# Appendix. The Abrams–Lind saturation law for degenerate four-wave mixing

Two counterpropagating pump waves and a weak probe of the same frequency, crossing in a resonant absorber, generate a fourth wave that travels back along the probe. The reflectivity $R$ is the intensity of this wave divided by that of the incident probe. It is derived here to all orders in the pump intensity.

## 1. Premises and conventions

SI units are used. The real field is $\mathcal E=\mathrm{Re}\,[E(\mathbf r)e^{-i\omega t}]$, the background refractive index is 1, and $k=\omega/c$. A travelling wave of amplitude $A$ has intensity $\tfrac12\varepsilon_0c|A|^2$. The results hold under the following premises.

1. The absorbers are independent, at rest and uniformly distributed with number density $N$. Each is a closed system of two levels, $g$ and $e$, separated by $\hbar\omega_0$, with a real transition dipole $\mu$ along the field.
2. The populations relax to the state $g$ with time constant $T_1$, and the coherence decays with time constant $T_2\le 2T_1$.
3. All waves are monochromatic at $\omega$ and polarised perpendicular to the plane containing the beams. The absorbers have reached a steady state. The detuning, Rabi frequency and relaxation rates are small compared with $\omega$, so that the rotating-wave approximation applies.
4. The sample fills $0\le z\le L$. The probe enters at $z=0$ along $+z$. The pumps, each of intensity $I$, travel along $\pm\hat{\mathbf n}$, at an angle $0<\varphi\le\pi/2$ to the $z$ axis. The angle satisfies $\Delta k\,L\gg1$, where $\Delta k=k(\sqrt{5-4\cos\varphi}-1)$.
5. The probe and the generated wave are weak and are kept to first order.
6. The sample is thin: $a_0L\ll1$, where $a_0$ is the line-centre field absorption coefficient defined in Eq. (5). The pump paths in the sample are of order $L$, and the wave envelopes vary slowly over a wavelength.

The detuning is measured in half-widths of the unsaturated line, $d=(\omega-\omega_0)T_2$.

## 2. The saturated susceptibility

The Hamiltonian of one absorber is

$$H=\hbar\omega_0|e\rangle\langle e|-\mu\mathcal E\,\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

Let $w=\rho_{gg}-\rho_{ee}$ be the population difference. The equation $\dot\rho=-(i/\hbar)[H,\rho]$, with the relaxation of premise 2 added, gives

$$\dot\rho_{eg}=-\Big(i\omega_0+\frac1{T_2}\Big)\rho_{eg}+\frac{i\mu\mathcal E}{\hbar}w,\qquad \dot\rho_{ee}=\frac{i\mu\mathcal E}{\hbar}(\rho_{ge}-\rho_{eg})-\frac{\rho_{ee}}{T_1}.$$

Put $\rho_{eg}=\sigma e^{-i\omega t}$, define the complex Rabi frequency $\Omega=\mu E/\hbar$, and drop the terms that oscillate at $2\omega$. Since $w=1-2\rho_{ee}$,

$$\dot\sigma=-\frac{1-id}{T_2}\,\sigma+\frac i2\Omega w,\qquad \dot w=-i(\Omega\sigma^*-\Omega^*\sigma)+\frac{1-w}{T_1}.\tag{1}$$

In the steady state the first equation gives

$$\sigma=\frac{i\Omega T_2\,w}{2(1-id)},\qquad\text{so that}\qquad i(\Omega\sigma^*-\Omega^*\sigma)=\frac{|\Omega|^2T_2\,w}{1+d^2}.\tag{2}$$

Inserting this in the second equation and solving for $w$ yields

$$w=\frac{1}{1+|E|^2/E_s^2},\qquad E_s^2=\frac{\hbar^2(1+d^2)}{\mu^2T_1T_2}.\tag{3}$$

Because the absorbers are at rest, each one responds to the field at its own position, and Eq. (3) holds point by point in an interference pattern.

The polarisation is $N\mu(\rho_{eg}+\rho_{ge})=\mathrm{Re}\,[2\sigma N\mu\,e^{-i\omega t}]$. Equating its amplitude to $\varepsilon_0\chi E$ gives the susceptibility

$$\chi=\frac{2a_0}{k}\,\frac{i\,w}{1-id}.\tag{4}$$

The constant $a_0$ and the line-centre saturation intensity are

$$a_0=\frac{kN\mu^2T_2}{2\varepsilon_0\hbar},\qquad I_{\mathrm{sat}}^0=\frac{\varepsilon_0c\hbar^2}{2\mu^2T_1T_2}.\tag{5}$$

With this definition the intensity belonging to the amplitude $E_s$ is $I_{\mathrm{sat}}^0(1+d^2)$. A single travelling wave of that intensity halves $w$.

## 3. Propagation

The field is perpendicular to the plane in which $\chi$ varies, so $\nabla\cdot\mathbf E=0$ and Maxwell's equations reduce to $\nabla^2E+k^2(1+\chi)E=0$. Consider one wave $A_j(\ell)e^{ik\ell}$, where $\ell$ is the distance along its own direction. Dropping the second derivative of the slow envelope leaves $2ik\,\mathrm dA_j/\mathrm d\ell+k^2[\chi E]_j=0$. The bracket denotes the coefficient of $e^{ik\ell}$ in the enclosed quantity. With Eq. (4),

$$\frac{\mathrm dA_j}{\mathrm d\ell}=-G\,[wE]_j,\qquad G=\frac{a_0}{1-id}.\tag{6}$$

For a single weak wave $w=1$, and the amplitude decays at the rate $\mathrm{Re}\,G=a_0/(1+d^2)$. This identifies $a_0$ as the line-centre absorption coefficient of the field; that of the intensity is $2a_0$.

The equal pumps form a standing wave. With a suitable origin of time it is real:

$$E_0=A\,(e^{i\theta}+e^{-i\theta})=(2\cos\theta)\,A,\qquad \theta=k\,\hat{\mathbf n}\cdot\mathbf r+\theta_0,$$

where $\theta_0$ is a constant. Define the saturation parameter $y$ of one pump and the local saturation parameter $u$ by

$$y=\frac{A^2}{E_s^2}=\frac{I}{I_{\mathrm{sat}}^0(1+d^2)},\qquad u=\frac{E_0^2}{E_s^2}=4y\cos^2\theta.\tag{7}$$

Let $\langle\cdots\rangle$ denote the average over $\theta$. The coefficient of $e^{\pm i\theta}$ in $E_0/(1+u)$ is $A\langle2\cos^2\theta/(1+u)\rangle$, which does not exceed $A$. Since also $|G|\le a_0$, Eq. (6) changes each pump amplitude by a fraction of order $a_0L$ at most. By premise 6, $A$ is therefore constant to leading order.

## 4. Linearisation in the weak waves

Write $E=E_0+E_1$, with the probe and the generated wave contained in

$$E_1=A_p(z)e^{ikz}+A_c(z)e^{-ikz}.$$

To first order $|E|^2=E_0^2+E_0(E_1+E_1^*)$. Expanding Eq. (3) gives

$$wE=\frac{E_0+E_1}{1+u}-\frac{u\,(E_1+E_1^*)}{(1+u)^2},$$

and collecting the terms in $E_1$ gives

$$wE=\frac{E_0}{1+u}+\frac{E_1}{(1+u)^2}-\frac{u\,E_1^*}{(1+u)^2}.\tag{8}$$

The last term contains $A_p^*e^{-ikz}$ and is the source of the backward wave.

The first term of Eq. (8) has wave vectors that are odd multiples of $k\hat{\mathbf n}$, none of them along $z$. The coefficients of $E_1$ and $E_1^*$ have period $\pi$ in $\theta$ and so are Fourier series in $e^{2im\theta}$ with integer $m$. They produce sources with wave vectors $\mathbf K=\pm k\hat{\mathbf z}+2mk\hat{\mathbf n}$, for which

$$K^2-k^2=4k^2m\,(m\pm\cos\varphi).$$

The terms with $m=0$ are phase matched at every angle. For $m\ne0$ the right side is at least $4k^2(1-\cos\varphi)$, so the mismatch $K-k$ is at least the $\Delta k$ of premise 4. The phase factor of such a source integrates along the path to a modulus of at most $2/\Delta k$, against $L$ for a matched source. Premise 4 thus selects $m=0$, which amounts to averaging the coefficients in Eq. (8) over $\theta$.

The substitution $\tau=\tan\theta$ gives the basic average,

$$\Big\langle\frac1{1+u}\Big\rangle=\frac1\pi\int_{-\infty}^{\infty}\frac{\mathrm d\tau}{\tau^2+1+4y}=\frac1{\sqrt{1+4y}}.$$

Because $u$ is proportional to $y$, the operator $-y\,\partial/\partial y$ turns $1/(1+u)$ into $u/(1+u)^2$. Subtracting the latter from the former leaves $1/(1+u)^2$. Hence

$$\Big\langle\frac{u}{(1+u)^2}\Big\rangle=\frac{2y}{(1+4y)^{3/2}},\qquad \Big\langle\frac1{(1+u)^2}\Big\rangle=\frac{1+2y}{(1+4y)^{3/2}}.\tag{9}$$

## 5. The reflectivity

Insert Eqs. (8) and (9) in Eq. (6), with $\ell=z$ for the probe and $\ell=-z$ for the generated wave:

$$\frac{\mathrm dA_p}{\mathrm dz}=-aA_p+\kappa A_c^*,\qquad -\frac{\mathrm dA_c}{\mathrm dz}=-aA_c+\kappa A_p^*.\tag{10}$$

The saturated attenuation and coupling coefficients are

$$a=G\,\frac{1+2y}{(1+4y)^{3/2}},\qquad \kappa=G\,\frac{2y}{(1+4y)^{3/2}}.\tag{11}$$

No backward wave enters the far face, so $A_c(L)=0$. Neither average in Eq. (9) exceeds 1, so $|a|L$ and $|\kappa|L$ are at most $a_0L$. It follows that $A_c$ is of first order in $a_0L$. The term $aA_c$ and the variation of $A_p$ then affect $A_c$ in second order. To leading order the second of Eqs. (10) integrates to

$$A_c(0)=\kappa L\,A_p^*(0).$$

The generated wave is the phase conjugate of the probe, and $R=|\kappa|^2L^2$. With $|G|^2=a_0^2/(1+d^2)$ this is the **Abrams–Lind law** for a thin sample:

$$\boxed{R=\frac{(a_0L)^2}{1+d^2}\,\frac{4y^2}{(1+4y)^3},\qquad y=\frac{I}{I_{\mathrm{sat}}^0(1+d^2)}.}\tag{12}$$

## 6. Consequences

**Density.** In Eq. (5), $a_0$ is proportional to $N$ and $I_{\mathrm{sat}}^0$ is independent of it. At fixed relaxation times, therefore, $R\propto N^2L^2$ at every pump intensity.

**Optimum intensity.** At fixed detuning,

$$\frac{\partial\ln R}{\partial\ln I}=2-\frac{12y}{1+4y}=\frac{2-4y}{1+4y}.$$

This slope changes sign once, from positive to negative, at $y=1/2$. The maximum is

$$R_{\max}=\frac{(a_0L)^2}{3^3\,(1+d^2)}\qquad\text{at}\qquad I=\tfrac12I_{\mathrm{sat}}^0(1+d^2).\tag{13}$$

The decline at higher intensity comes from the local coupling $u/(1+u)^2$, which peaks at $u=1$. For large $y$ it is concentrated near the nodes of the standing wave, in intervals of $\theta$ whose width is proportional to $y^{-1/2}$. Thus $\kappa\propto y^{-1/2}$ and $R\propto1/I$.

**Line shape.** In a frequency scan at fixed intensity $y$ varies with $d$. In terms of the constant $s=I/I_{\mathrm{sat}}^0$, Eq. (12) reads

$$R=(a_0L)^2\,\frac{4s^2}{(1+4s+d^2)^3}.\tag{14}$$

The profile is a cubed Lorentzian at every intensity, and the half-width of the underlying Lorentzian is $\sqrt{1+4s}$ in units of $d$. The signal falls to half its central value where $[1+d^2/(1+4s)]^{-3}=1/2$. The full width at half maximum in ordinary frequency is therefore

$$\Delta\nu=\frac{\sqrt{(2^{1/3}-1)(1+4s)}}{\pi T_2}.\tag{15}$$

As $s\to0$ this tends to 0.510 times the full width $1/(\pi T_2)$ of the unsaturated absorption line. For $s\gg1$ it grows as $\sqrt I$.

**Transition dipole.** Both $a_0$ and $y$ are proportional to $\mu^2$. With all other parameters fixed, the local exponent of $\mu$ is

$$p=\frac{\partial\ln R}{\partial\ln\mu}=8\Big(1-\frac{3y}{1+4y}\Big)=\frac{8(1+y)}{1+4y}.\tag{16}$$

It falls monotonically from 8 at low power, through 4 at the optimum, to 2 in saturation. Substituting Eq. (5) in Eq. (14) gives the two limiting forms:

$$R\simeq\frac{4(a_0L)^2s^2}{(1+d^2)^3}=\frac{4k^2N^2L^2\,\mu^8\,T_1^2T_2^4\,I^2}{\varepsilon_0^4c^2\hbar^6\,(1+d^2)^3}\qquad(4y\ll1),\tag{17}$$

$$R\simeq\frac{(a_0L)^2}{16s}=\frac{k^2N^2L^2c\,\mu^2\,T_2}{2^7\,\varepsilon_0T_1I}\qquad(4y\gg1).\tag{18}$$

If both relaxation rates are multiplied by a common factor at fixed $N$ and $I$, the low-power signal at line centre varies as the inverse sixth power of that factor. The saturated signal of Eq. (18) is unchanged, since it contains the relaxation times as the ratio $T_2/T_1$.

## 7. Numerical illustration: a model OH line in a flame

Let the stationary two-level absorber represent one rotational line of the OH A–X system in a hydrogen–oxygen flame at an assumed pressure $P$ = 1 atm, such as a torch supplying steam for the oxidation of silicon. The following parameters are assumed, and the results belong to this model:

- wavelength 310 nm and transition dipole $\mu$ = 0.1 D;
- relaxation times $T_1$ = 0.2 ns and $T_2$ = 0.1 ns;
- an ideal gas at $T$ = 2000 K, in which a fraction $f$ = 10⁻⁵ of all molecules belongs to the two-level system.

The interaction length is $L$ = 5 mm and the crossing angle is $\varphi$ = 0.04 rad.

At pressure $P$ the absorber density is $N=fP/(k_BT)$, here 3.67 × 10¹³ cm⁻³. Equation (5) gives $a_0$ = 4.43 m⁻¹ and $I_{\mathrm{sat}}^0$ = 6.63 × 10⁵ W/cm². The values $a_0L$ = 0.0222 and $\Delta k\,L$ = 162 satisfy premises 6 and 4. At the highest intensity in the table, the Rabi frequency at an antinode, $2\sqrt{s/(T_1T_2)}$, is 1.65 × 10⁻⁵ times $\omega$, in keeping with premise 3.

The table lists $R$ and $p$ at line centre, where $y=s$, and the width of the signal profile, from Eqs. (14)–(16).

| $s$ | $I$ per pump (W/cm²) | $R$ | $p$ | $\Delta\nu$ (GHz) |
|---|---|---|---|---|
| 0.01 | 6630 | 1.75 × 10⁻⁷ | 7.77 | 1.65 |
| 0.1 | 6.63 × 10⁴ | 7.16 × 10⁻⁶ | 6.29 | 1.92 |
| 0.5 | 3.32 × 10⁵ | 1.82 × 10⁻⁵ | 4 | 2.81 |
| 5 | 3.32 × 10⁶ | 5.30 × 10⁻⁶ | 2.29 | 7.44 |
| 50 | 3.32 × 10⁷ | 6.05 × 10⁻⁷ | 2.03 | 23.0 |

The third row is the maximum of Eq. (13). There the signal profile is still narrower than the unsaturated absorption line, whose full width is 3.18 GHz.

The plot below shows $R$ from Eq. (14) against $s$ for this model, with $a_0L$ = 0.0222, at line centre and at the detunings $d=1$ and $d=3$. Each curve rises as $I^2$ at low power and peaks at $s=(1+d^2)/2$, so detuning moves the maximum to higher intensity and lowers it from its line-centre value of 1.82 × 10⁻⁵. In strong saturation the three curves merge into the $1/I$ decline of Eq. (18), which does not depend on the detuning.

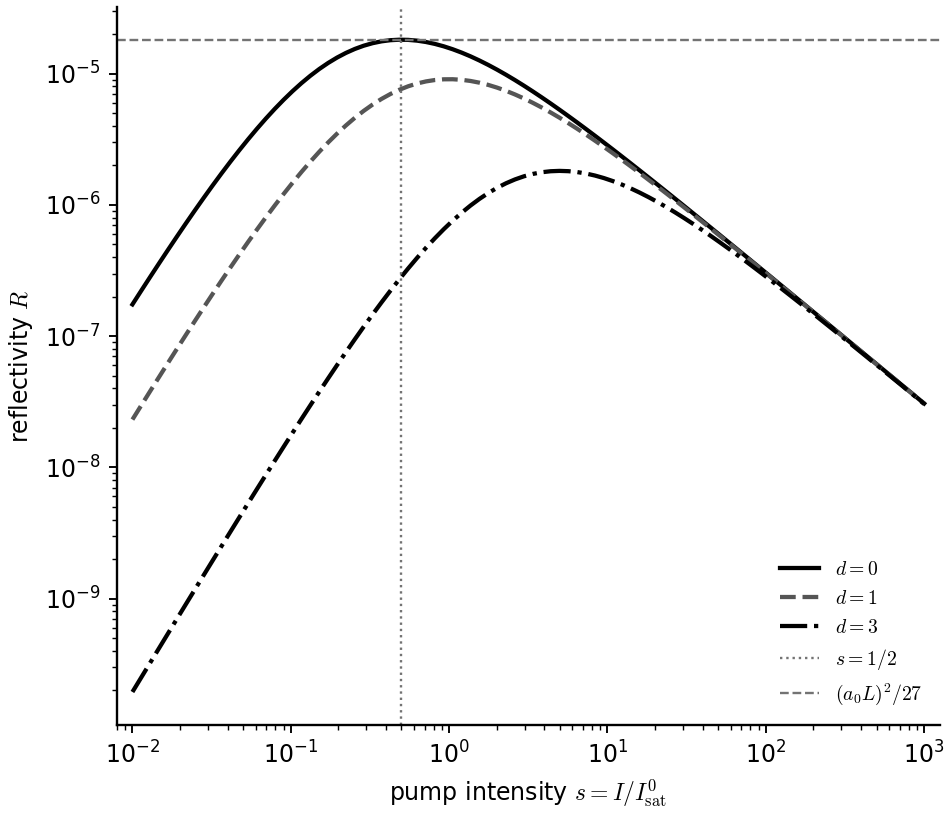

By Eq. (14), a second line with half the transition dipole and otherwise equal parameters gives a line-centre signal smaller by the factor $2^8(1+s)^3/(1+4s)^3$, where $s$ refers to the stronger line. This factor is 234 at the lowest tabulated intensity and 4.18 at the highest, between the limits 256 and 4 set by Eqs. (17) and (18).